# Dual problem for the element potentials

**Question.** A closed system at fixed temperature $T$ and pressure $p$ holds an ideal gas mixture and pure solids.

(a) Show that every admissible set of element potentials gives a lower bound on the minimum Gibbs energy.
(b) Show that the best of these bounds equals the minimum.
(c) State what equality implies for the phases and species.
(d) Apply the result to a model of the B–C–H–Cl system with B₄C and graphite at 1600 K.

## Premises and notation

Gas species carry the index $i$, pure solids the index $c$, elements the index $j$. One formula unit of a species contains $a_{ij}$ or $a_{cj}$ atoms of element $j$. These numbers are non-negative, and each species contains at least one atom. There is at least one gas species. The total amount of element $j$ is $b_j$.

The gas amounts are $n_i\ge 0$, with $N=\sum_i n_i$ and $x_i=n_i/N$; the solid amounts are $n_c\ge 0$. The ideal gas has $\mu_i=g_i+RT\ln x_i$ with
$$g_i=\mu_i^\circ(T)+RT\ln\frac{p}{p^\circ},$$
so the pressure is contained in $g_i$. A pure solid has the molar Gibbs energy $g_c$ at $T$ and $p$. Surface and mixing terms of the solids are left out of the model. Hence
$$G(n)=\sum_i n_i\left(g_i+RT\ln\frac{n_i}{N}\right)+\sum_c n_c g_c ,\qquad(1)$$
with $0\ln 0=0$ and a gas term of zero when $N=0$. The element balances are
$$\sum_i a_{ij}n_i+\sum_c a_{cj}n_c=b_j\quad\text{for every } j.\qquad(2)$$

**Primal problem.** $G_{\min}$ is the minimum of (1) over all non-negative amounts that obey (2).

**Dual problem.** Maximise $\sum_j b_j\lambda_j$ over real $\lambda_j$ subject to
$$Q(\lambda)=\sum_i q_i\le 1,\quad q_i=\exp\frac{\sum_j a_{ij}\lambda_j-g_i}{RT},\qquad \sum_j a_{cj}\lambda_j\le g_c\ \text{ for every } c.\qquad(3)$$
A set $\lambda$ that obeys (3) is called feasible.

For part (b) two further premises are used: the element balances are linearly independent, and (2) has a solution in which every species has a positive amount.

**The primal minimum exists.** Summing (2) over $j$ shows that no amount exceeds $\sum_j b_j$, because each species contains at least one atom. The admissible amounts therefore form a closed and bounded set. The function $G$ is continuous on it, also at $N=0$: from $t\ln t\ge -1/e$ for $0\le t\le 1$ follows $-N/e\le n_i\ln(n_i/N)\le 0$. A continuous function on a non-empty closed and bounded set attains its minimum.

## (a) Every feasible set gives a lower bound

**Lemma.** Let $x_i\ge0$ with $\sum_i x_i=1$, and let $q_i\ge 0$ with $q_i>0$ wherever $x_i>0$. Then
$$\sum_i x_i\ln\frac{x_i}{q_i}\ \ge\ 1-\sum_i q_i .\qquad(4)$$
*Proof.* Put $t=q_i/x_i$ in $\ln t\le t-1$ and multiply by $-x_i$. This gives $x_i\ln(x_i/q_i)\ge x_i-q_i$ for $x_i>0$. For $x_i=0$ the left side is zero and the right side is $-q_i\le0$. Summation over $i$ gives (4).

Take any amounts that obey (2) and any $\lambda$. Replace $b_j$ by the left side of (2):
$$\sum_j b_j\lambda_j=\sum_i n_i\sum_j a_{ij}\lambda_j+\sum_c n_c\sum_j a_{cj}\lambda_j .$$
By the definition of $q_i$, $\sum_j a_{ij}\lambda_j=g_i+RT\ln q_i$. Subtraction from (1) gives the gap identity
$$G(n)-\sum_j b_j\lambda_j=RT\sum_i n_i\ln\frac{x_i}{q_i}+\sum_c n_c\left(g_c-\sum_j a_{cj}\lambda_j\right).\qquad(5)$$
By (4), the first term is at least $RT\,N(1-Q)$. If $\lambda$ is feasible, this is non-negative, and so is each term of the second sum. Therefore
$$\sum_j b_j\lambda_j\le G(n)\quad\text{for all admissible } n .$$
The choice of the minimising $n$ gives
$$\boxed{\ \sum_j b_j\lambda_j\le G_{\min}\quad\text{for every feasible }\lambda\ }\qquad(6)$$

## (b) The best bound equals the minimum

Write $v(b)$ for the minimum of $G$ as a function of the vector of element totals. It is defined on the set $K$ of all vectors $b$ that non-negative amounts can produce.

**Step 1: $v$ is homogeneous.** Multiplying all amounts by $t>0$ leaves $x_i$ unchanged and multiplies both $G$ and $b$ by $t$. Hence $v(tb)=t\,v(b)$.

**Step 2: $v$ is convex.** Let $n$ and $m$ be two sets of amounts with gas totals $N$ and $M$. If one of these totals is zero, the gas terms of $G$ add directly. If both are positive, let $y_i=(n_i+m_i)/(N+M)$ be the gas composition of the combined system. Since $\sum_i y_i=1$, the lemma with $q_i=y_i$ gives
$$\sum_i n_i\ln\frac{n_i}{N}\ge\sum_i n_i\ln y_i,\qquad \sum_i m_i\ln\frac{m_i}{M}\ge\sum_i m_i\ln y_i .$$
The sum of the two right sides is the mixing term of the combined system, divided by $RT$. All other terms of $G$ are linear, so $G(n+m)\le G(n)+G(m)$. Let $n$ and $m$ be the minimisers for $b$ and $b'$. Their sum is admissible for $b+b'$, hence $v(b+b')\le v(b)+v(b')$. With Step 1, for $0<\theta<1$,
$$v(\theta b+(1-\theta)b')\le\theta v(b)+(1-\theta)v(b').$$

**Step 3: a supporting plane exists.** By premise, $b$ is produced by amounts that are all positive. Because the balances are independent, any small change of $b$ can be produced by a small change of the amounts, which leaves them positive. So $b$ lies in the interior of $K$. A finite convex function has a supporting plane at each interior point of its domain. There is thus a vector $\lambda$ with
$$v(b')\ge v(b)+\sum_j\lambda_j(b'_j-b_j)\quad\text{for all } b'\in K .\qquad(7)$$

**Step 4: the plane passes through the origin.** Insert $b'=2b$ in (7) and use Step 1: $v(b)\ge\sum_j\lambda_jb_j$. Insert $b'=b/2$: $v(b)\le\sum_j\lambda_jb_j$. Hence
$$v(b)=\sum_j b_j\lambda_j,\qquad v(b')\ge\sum_j\lambda_jb'_j\quad\text{for all } b'\in K .\qquad(8)$$

**Step 5: this $\lambda$ is feasible.** For a solid $c$, choose $b'_j=a_{cj}$, the content of one mole of it. One mole of the solid is an admissible state, so $g_c\ge v(b')\ge\sum_j a_{cj}\lambda_j$. This is the solid condition in (3).

For the gas, take one mole of mixture with the composition $x_i=q_i/Q$, where $q_i$ and $Q$ belong to the $\lambda$ of (7). Its element content is $b'_j=\sum_i x_ia_{ij}$. The mixture is an admissible state for this $b'$, so (8) gives
$$0\le\sum_i x_i\left(g_i+RT\ln x_i-\sum_j a_{ij}\lambda_j\right)=RT\sum_i x_i\ln\frac{x_i}{q_i}=-RT\ln Q .$$
Hence $Q\le1$, and $\lambda$ is feasible.

By (8) this feasible $\lambda$ reaches the value $G_{\min}$, and by (6) no feasible set exceeds it. Therefore
$$\boxed{\ G_{\min}=\max_\lambda\left\{\sum_j b_j\lambda_j:\ \sum_i e^{(\sum_j a_{ij}\lambda_j-g_i)/RT}\le1,\ \ \sum_j a_{cj}\lambda_j\le g_c\right\}\ }\qquad(9)$$

## (c) Conditions at equality

Let $n$ be a minimiser and $\lambda$ a maximiser. The left side of (5) is then zero, while both terms on the right are non-negative. Each is therefore zero.

- **Solids.** Either $n_c=0$ or $\sum_j a_{cj}\lambda_j=g_c$. A solid whose condition in (3) is a strict inequality is absent.
- **Gas.** If $N>0$, equality in the lemma together with $Q\le1$ requires $Q=1$. Since $\ln t=t-1$ holds at $t=1$ alone, $x_i=q_i$ for each species with $x_i>0$. A species with $x_i=0$ would contribute the strict inequality $0>-q_i$, so no gas species is absent. Thus $\mu_i=\sum_j a_{ij}\lambda_j$ for all gas species.

Conversely, suppose admissible amounts and a feasible $\lambda$ satisfy these conditions. Then the right side of (5) is zero, and (6) proves that both are optimal.

## (d) Model of the B–C–H–Cl system

**Data.** The model contains the gases H₂, HCl, BCl₃, BHCl₂ and C₂H₂ and the solids B₄C and graphite. The pressure is $p=p^\circ$ and the temperature 1600 K. Energies are counted from solid boron, graphite, H₂ gas and Cl₂ gas, each pure at this temperature and pressure. So $g=0$ for H₂ and graphite. The other molar Gibbs energies are assumed parameters:

| Species | Assumed $g$ in kJ/mol |
|---|---|
| HCl | −105 |
| BCl₃ | −310 |
| BHCl₂ | −215 |
| C₂H₂ | 140 |
| B₄C | −60 |

The feed is 2 mol BCl₃, 1 mol C₂H₂ and 20 mol H₂. The element totals are $b_B=$ 2 mol, $b_C=$ 2 mol, $b_H=$ 42 mol and $b_{Cl}=$ 6 mol.

**A bound from trial potentials.** Choose $\lambda_B=$ −16, $\lambda_C=$ −1, $\lambda_H=$ −2 and $\lambda_{Cl}=$ −125, all in kJ/mol. The conditions (3) are checked in turn:

- graphite: $\lambda_C=$ −1 kJ/mol, which is below 0;
- B₄C: $4\lambda_B+\lambda_C=$ −65 kJ/mol, which is below −60 kJ/mol;
- gas: $Q=$ 0.953, which is below 1.

The set is feasible, and (6) gives $G_{\min}\ge$ −868.0 kJ. The unreacted feed is an admissible state, so its Gibbs energy from (1) is an upper bound: $G_{\min}\le$ −623.9 kJ.

**The maximum.** Suppose that both solids are present; the result will verify this. By (c), $\lambda_C=0$ and $\lambda_B=g_{B_4C}/4=$ −15.0 kJ/mol. Write the two remaining potentials as
$$\lambda_H=RT\ln u,\qquad \lambda_{Cl}=g_{HCl}+RT\ln z .$$
The definition of $q_i$ then gives
$$q_{H_2}=u^2,\quad q_{HCl}=uz,\quad q_{BHCl_2}=K_Duz^2,\quad q_{BCl_3}=K_Tz^3,\quad q_{C_2H_2}=K_Au^2,$$
$$K_D=e^{(\lambda_B+2g_{HCl}-g_{BHCl_2})/RT},\quad K_T=e^{(\lambda_B+3g_{HCl}-g_{BCl_3})/RT},\quad K_A=e^{-g_{C_2H_2}/RT}.$$
Their values are $K_D=$ 0.472, $K_T=$ 0.222 and $K_A=$ 2.69 × 10⁻⁵. The condition $Q=1$ is quadratic in $u$. With $s=z+K_Dz^2$ and $K_Tz^3<1$, its positive root is
$$u(z)=\frac{-s+\sqrt{s^2+4(1+K_A)(1-K_Tz^3)}}{2(1+K_A)} .$$
The part of the dual objective that still varies is $RT\,(b_H\ln u+b_{Cl}\ln z)$. Differentiating $Q(u,z)=1$ gives
$$\frac{d\ln u}{d\ln z}=-\frac{C}{H},\quad H=2(1+K_A)u^2+uz+K_Duz^2,\quad C=uz+2K_Duz^2+3K_Tz^3 .$$
The objective is stationary when $b_{Cl}H=b_HC$. This says that H and Cl stand in the gas in the ratio of their totals. The numerical root is $z=$ 0.2290 with $u=$ 0.8798, hence
$$\lambda_H=RT\ln u,\qquad\lambda_{Cl}=g_{HCl}+RT\ln z$$
are −1.704 kJ/mol and −124.61 kJ/mol.

**The equilibrium amounts.** Set $x_i=q_i$. The chlorine balance gives $N=b_{Cl}/C=$ 23.71 mol. The boron and carbon balances then give
$$n_{B_4C}=\tfrac14\left(b_B-n_{BHCl_2}-n_{BCl_3}\right),\qquad n_{gr}=b_C-n_{B_4C}-2n_{C_2H_2}.$$

| Species | Amount in mol |
|---|---|
| H₂ | 18.4 |
| HCl | 4.78 |
| BCl₃ | 0.0634 |
| BHCl₂ | 0.516 |
| C₂H₂ | 4.93 × 10⁻⁴ |
| B₄C | 0.355 |
| graphite | 1.64 |

All amounts are positive, the hydrogen balance holds through $b_{Cl}H=b_HC$, and both solid conditions are equalities. The converse in (c) therefore proves optimality and confirms that both solids are present.

**Check of the two values.** The dual objective is
$$b_B\lambda_B+b_C\lambda_C+b_H\lambda_H+b_{Cl}\lambda_{Cl},$$
with the value −849.198 kJ. Inserting the amounts of the table, before rounding, in (1) gives −849.198 kJ. The two agree, so for this model

**$G_{\min}=$ −849.20 kJ.**

The trial potentials gave a lower bound that lies 18.8 kJ below this minimum.

The dual objective $\sum_j b_j\lambda_j$ is plotted against $\lambda_{Cl}$ for the same feed at 1600 K and $p=p^\circ$, with $\lambda_C=0$ and $\lambda_B=$ −15.0 kJ/mol held fixed and $\lambda_H$ set by $Q=1$. Every point of the curve is a lower bound on the Gibbs energy. The curve touches the line $G_{\min}$ only at its maximum, at $\lambda_{Cl}=$ −124.61 kJ/mol, and falls below it on both sides.

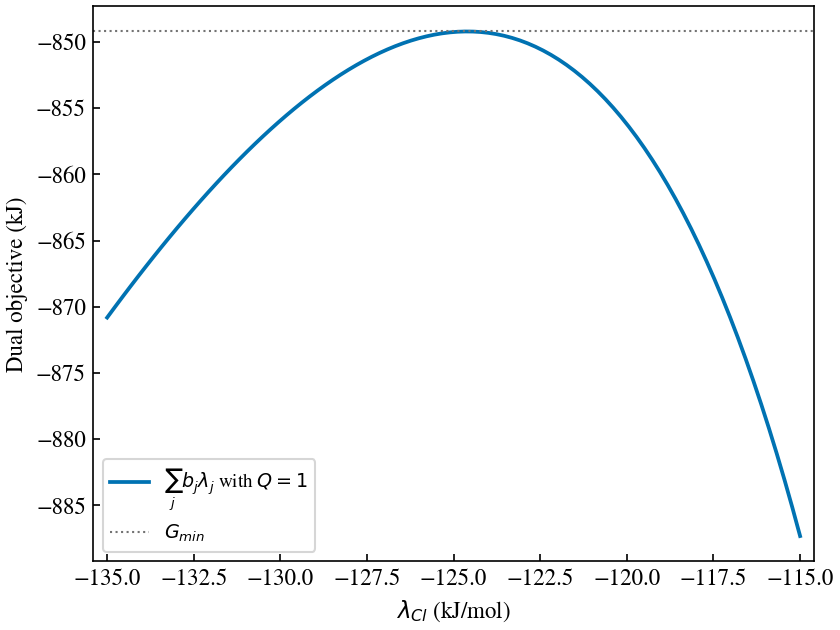

